## Three ceilings on one flux

**Student:** Take a tungsten polish in which ferric ions oxidize the metal and the abrasive strips the oxide. If stripping is proportional to pressure times speed, doubling the pressure should double the removal rate, however little ferric catalyst there is.

**Lecturer:** That argument holds the oxide coverage fixed, and the coverage is an unknown. Assume a flat, uniform, isothermal wafer in a steady state, averaged over many abrasive contacts. A second oxidizer regenerates the ferric ions in the bulk slurry and holds their concentration at $C_b$, with no regeneration in the boundary layer or on the wafer. The ions cross that layer with mass-transfer coefficient $k_m$ and have concentration $C_s$ at the surface. They oxidize the bare fraction $1-\theta$ with first-order rate constant $k_1$. Abrasion clears the covered fraction $\theta$ with rate constant $k_2$. Bare metal is not abraded, the oxide does not dissolve, and all four parameters are positive.

Count every flux in moles of ferric ion consumed per unit area and time. In the steady state the three fluxes are equal:

$$r=k_m(C_b-C_s)=k_1C_s(1-\theta)=k_2\theta. \tag{1}$$

If each metal atom takes $n$ ions and the metal has molar volume $V_m$, the thickness falls at the rate $v=V_mr/n$.

**Student:** The last equality gives $\theta=k_1C_s/(k_2+k_1C_s)$, so $r=k_1k_2C_s/(k_2+k_1C_s)$. That still contains the unknown $C_s$.

**Lecturer:** Define a ceiling for each step: $S=k_mC_b$ for supply, $K=k_1C_b$ for reaction and $A=k_2$ for abrasion. Then $C_s/C_b=1-r/S$ and $\theta=r/A$, and the reaction term of (1) becomes

$$r=K\left(1-\frac rS\right)\left(1-\frac rA\right). \tag{2}$$

Multiplied out, this is

$$r^2-r\left(k_mC_b+k_2+\frac{k_mk_2}{k_1}\right)+k_mk_2C_b=0. \tag{3}$$

**Student:** That has two positive roots, and you have one wafer.

**Lecturer:** The left side of (3) equals $(S-r)(A-r)-SAr/K$. It is positive at $r=0$ and at large $r$, and negative at both $r=S$ and $r=A$. One root therefore lies below both of these ceilings and the other above both. The larger would need $C_s<0$ and $\theta>1$, so the flux is the smaller root.

**Student:** The steps are in series. Why not add their resistances and write $1/r_{\rm ser}=1/S+1/K+1/A$?

**Lecturer:** Divide (2) by $Kr$ and rearrange:

$$\frac1r=\frac1S+\frac1K+\frac1A-\frac{r}{SA}. \tag{4}$$

Your sum misses the last term, which comes from the product of the depletion and coverage factors. It follows that $r/r_{\rm ser}=1+r^2/(SA)$. Since $r$ is below both $S$ and $A$, the sum underestimates the flux by a factor between 1 and 2.

## Dimensional analysis

**Student:** With four parameters, I would need a four-dimensional map of regimes.

**Lecturer:** Two dimensions suffice. The coefficients $k_m$ and $k_1$ are velocities, $C_b$ is a concentration, and $r$ and $k_2$ are each a velocity times a concentration. Five quantities with two independent dimensions form three groups, by Buckingham's theorem. Choose

$$y=\frac rA=\theta,\qquad s=\frac SA=\frac{k_mC_b}{k_2},\qquad \varepsilon=\frac SK=\frac{k_m}{k_1}.$$

Here $s$ compares supply with abrasion, and $\varepsilon$ is the inverse Damköhler number. Equation (3) becomes $(s-y)(1-y)=\varepsilon y$, whose smaller root is

$$y=\frac{2s}{1+s+\varepsilon+\sqrt\Delta},\qquad \Delta=(1+s+\varepsilon)^2-4s. \tag{5}$$

## Each parameter, small and large

**Student:** I expect the smallest ceiling to win. What does (5) add to that?

**Lecturer:** It fixes the corrections, and it covers the cases where two ceilings share the control. Vary one parameter with the other three fixed. For small $k_m$, write (2) as

$$1-\frac rS=\frac{r}{K(1-r/A)}$$

and insert $r\approx S$ on the right, which gives $S/K$ to first order. For large $k_m$, equation (4) tends to $1/r_0=1/K+1/A$. Inserting $r_0$ in its last term and using $1-r_0/A=r_0/K$ gives $1/r\approx1/r_0+r_0/(KS)$.

Equation (2) is symmetric in $S$ and $A$, so the limits of $k_2$ follow by exchanging them, with $1/r_1=1/K+1/S$ in place of $1/r_0$. The concentration enters (5) through $s\propto C_b/k_2$, so small $C_b$ is the same limit as large $k_2$, and large $C_b$ the same as small $k_2$.

For small $k_1$, insert $r\approx K$ on the right of (2). For large $k_1$, call the smaller of $S$ and $A$ by the name $m$ and the larger $M$. Then $1-r/m=r/[K(1-r/M)]$, and we insert $r\approx m$ on the right. Each line below holds to first order in its small quantity.

| Limit | Flux with leading correction |
|---|---|
| small $k_m$ | $S\,(1-S/K)$ |
| large $k_m$ | $r_0\,[1-r_0^2/(KS)]$ |
| small $k_2$ or large $C_b$ | $A\,(1-A/K)$ |
| large $k_2$ or small $C_b$ | $r_1\,[1-r_1^2/(KA)]$ |
| small $k_1$ | $K\,(1-K/S-K/A)$ |
| large $k_1$, with $S\ne A$ | $m\,[1-mM/(K(M-m))]$ |

The last line shows that $r\to\min(k_mC_b,k_2)$ as $k_1$ grows.

**Student:** But its correction diverges at $S=A$. The limit seems to fail where the two ceilings meet.

**Lecturer:** The limit survives. Both $s-y$ and $1-y$ are at least $\min(s,1)-y$, and their product is $\varepsilon y<\varepsilon$. Hence, for every $s$,

$$0<\min(s,1)-y<\sqrt\varepsilon.$$

What changes is the order of the correction. Put $1-y=\sqrt\varepsilon\,w$ in the quadratic. It becomes $w^2+\xi w-1=0$, with

$$\xi=\frac{s-1+\varepsilon}{\sqrt\varepsilon},\qquad w=\frac{\sqrt{\xi^2+4}-\xi}{2}. \tag{6}$$

For small $\varepsilon$, the corner of the minimum is thus rounded over a range of $s$ of order $\sqrt\varepsilon$. At $s=1$ we have $\xi=\sqrt\varepsilon$, and expansion gives $y\approx1-\sqrt\varepsilon+\varepsilon/2$. The shortfall is of order $\varepsilon$ away from the corner and of order $\sqrt\varepsilon$ at it.

## Where the crossovers lie

**Student:** A rounded corner has no definite position. How do you place a crossover on it?

**Lecturer:** Define the share of control of each step as a logarithmic derivative at fixed values of the other two ceilings: $X_S=\partial\ln r/\partial\ln S$, and likewise $X_K$ and $X_A$. With $a=r/(S-r)$ and $b=r/(A-r)$, the logarithmic differential of (2) is

$$(1+a+b)\,d\ln r=d\ln K+a\,d\ln S+b\,d\ln A.$$

Therefore

$$X_K=\frac1{1+a+b},\qquad X_S=aX_K,\qquad X_A=bX_K. \tag{7}$$

The shares are positive and sum to 1. Both $S$ and $K$ are proportional to $C_b$, so the reaction order in catalyst is $X_S+X_K=1-X_A$. I place the chemical–mechanical crossover at $X_A=1/2$.

**Student:** Then it should be at $s=1$, where supply equals abrasion.

**Lecturer:** The finite reaction rate shifts it. Differentiating the quadratic at fixed $\varepsilon$ gives $dy/ds=(1-y)/\sqrt\Delta$, so the order in catalyst is $(s/y-s)/\sqrt\Delta$. The product of the roots is $s$, so $s/y$ is the larger root, $(1+s+\varepsilon+\sqrt\Delta)/2$. Using also $\Delta=(s-1-\varepsilon)^2+4s\varepsilon$, we find

$$X_A=\frac12\left[1+\frac{s-1-\varepsilon}{\sqrt{(s-1-\varepsilon)^2+4s\varepsilon}}\right]. \tag{8}$$

The crossover is at $s=1+\varepsilon$, which is the condition $A=r_1$. The concentration and coverage there are

$$C_b^*=k_2\left(\frac1{k_m}+\frac1{k_1}\right),\qquad y^*=1+\varepsilon-\sqrt{\varepsilon(1+\varepsilon)}. \tag{9}$$

A second crossover divides the chemical share. Supply and reaction have equal control when $a=1$, that is, when $C_s=C_b/2$ and $y=s/2$. The quadratic then gives $\varepsilon=1-s/2$. Supply outweighs reaction for $\varepsilon<1-s/2$, which reduces to $k_m<k_1$ as the catalyst becomes dilute.

**Student:** So if I find a rate proportional to $C_b$, have I shown that transport is the limit?

**Lecturer:** No. The initial slope is $r_1/C_b=k_mk_1/(k_m+k_1)$, which is unchanged when $k_m$ and $k_1$ are exchanged. So are the plateau $k_2$ and the crossover $C_b^*$. The width of the crossover tells the two apart. Setting $X_A$ to $1/4$ or $3/4$ in (8) gives $3(s-1-\varepsilon)^2=4s\varepsilon$, with roots

$$s_\pm=1+\frac{5\varepsilon}3\pm\frac23\sqrt{\varepsilon(3+4\varepsilon)}. \tag{10}$$

The ratio $s_+/s_-$ tends to 1 for small $\varepsilon$ and to 9 for large $\varepsilon$. Slow transport makes a sharp knee in the rate curve, and slow reaction makes a broad bend.

## Pressure and speed

**Student:** My pressure and speed have disappeared from all of this.

**Lecturer:** Assume $k_2=\kappa PV$, with pressure $P$, sliding speed $V$ and a constant $\kappa$. Assume also that $k_m\propto V^\beta$ with $0<\beta<1$, that $k_m$ is independent of $P$, and that $k_1$ depends on neither. The chain rule gives

$$\frac{\partial\ln r}{\partial\ln P}=X_A,\qquad \frac{\partial\ln r}{\partial\ln V}=X_A+\beta X_S. \tag{11}$$

The pressure exponent and the order in catalyst add to 1. Your proportionality to $PV$, Preston's law, is the limit $X_A\to1$. It is reached as $V\to0$, because $A$ then vanishes faster than $S$ and the small-$k_2$ line applies. As $V\to\infty$, both $S$ and $A$ outgrow $K$, and the small-$k_1$ line applies.

## Numbers for a low ferric supply

**Student:** Then show me how little the pressure does in a starved polish.

**Lecturer:** Take a model of the tungsten polish with these assumed parameters: $n$ = 6, $V_m$ = 10 cm³/mol, $k_1$ = 20 mm/s, $\kappa$ = 1.5 × 10⁻⁷ mol/J, $\beta$ = 0.5, and $k_m$ = 1 mm/s at the working speed. The results are those of the model, not measured properties of tungsten. Polish for 60 s at $P$ = 20 kPa and $V$ = 1 m/s, with $C_b$ = 1 mol/m³.

In that time the three ceilings correspond to removed thicknesses of 100 nm for supply, 2000 nm for reaction and 300 nm for abrasion. The groups are $s$ = 0.333 and $\varepsilon$ = 0.0500. Equations (5) and (7) give the second row below, and the other rows change the concentration alone.

| $C_b$ (mol/m³) | Removed (nm) | $\theta$ | $C_s/C_b$ | $X_S$ | $X_K$ | $X_A$ |
|---|---|---|---|---|---|---|
| 0.1 | 9.51 | 0.0317 | 0.0491 | 0.949 | 0.0490 | 0.00160 |
| 1 | 93.2 | 0.311 | 0.0676 | 0.905 | 0.0656 | 0.0296 |
| 3 | 240 | 0.800 | 0.200 | 0.444 | 0.111 | 0.444 |
| 10 | 294 | 0.979 | 0.706 | 0.00858 | 0.0206 | 0.971 |

At the working point, supply has the largest share. Against the full result of 93.2 nm, the large-$k_1$ expansion gives 92.5 nm and the small-$C_b$ expansion gives 93.8 nm. Your resistance sum gives 72.3 nm.

**Student:** And how far is that point from the crossover?

**Lecturer:** Equation (9) gives $C_b^*$ = 3.15 mol/m³, where the coverage is 0.821. By (10), the pressure exponent passes $1/4$ at 2.45 mol/m³ and $3/4$ at 4.05 mol/m³. At the working concentration, you would instead have to lower the pressure to $r_1/(\kappa V)$ = 6.35 kPa to reach the crossover.

How would the rate curve tell you that transport, and not reaction, is the slow chemical step? The plot shows the thickness removed in 60 s against $C_b$ at $P$ = 20 kPa and $V$ = 1 m/s: with $k_m$ = 1 mm/s and $k_1$ = 20 mm/s, it stays close below the smallest ceiling and turns in a sharp knee near $C_b^*$. Exchanging $k_m$ and $k_1$ keeps the initial slope, the crossover and the plateau of 300 nm, but gives a broad bend that approaches the plateau much more slowly.

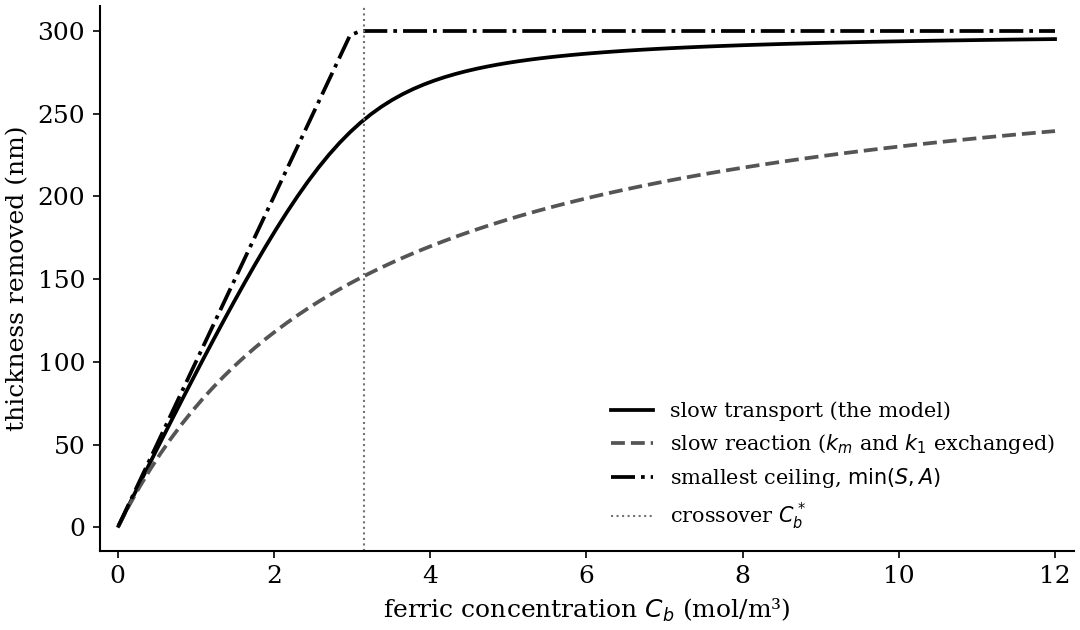

Doubling the pressure raises the rate by 1.2%, because the coverage falls from 0.311 to 0.157. No increase of pressure can gain more than 2.1%, since $r<r_1$. Doubling the catalyst gains 91%. Doubling the speed while halving the pressure leaves $PV$ unchanged, yet gains 35% through $k_m$.

**Student:** A rate that ignores pressure sounds useful, since uneven loading would hardly affect the thickness.

**Lecturer:** The same insensitivity slows the levelling of a step. Take a raised and a recessed region with equal $k_m$, each with its own independent supply, and hold their pressures a small amount $\delta P$ apart. By (11), the step closes at the rate $vX_A\,\delta P/P$ to first order in $\delta P$. For $\delta P/P$ = 0.05, it shrinks during our polish by 0.14 nm at the working concentration, and by 14 nm at 10 mol/m³. Cutting the catalyst from that higher level to the working one divides the removal rate by 3.15 and the levelling rate by 103.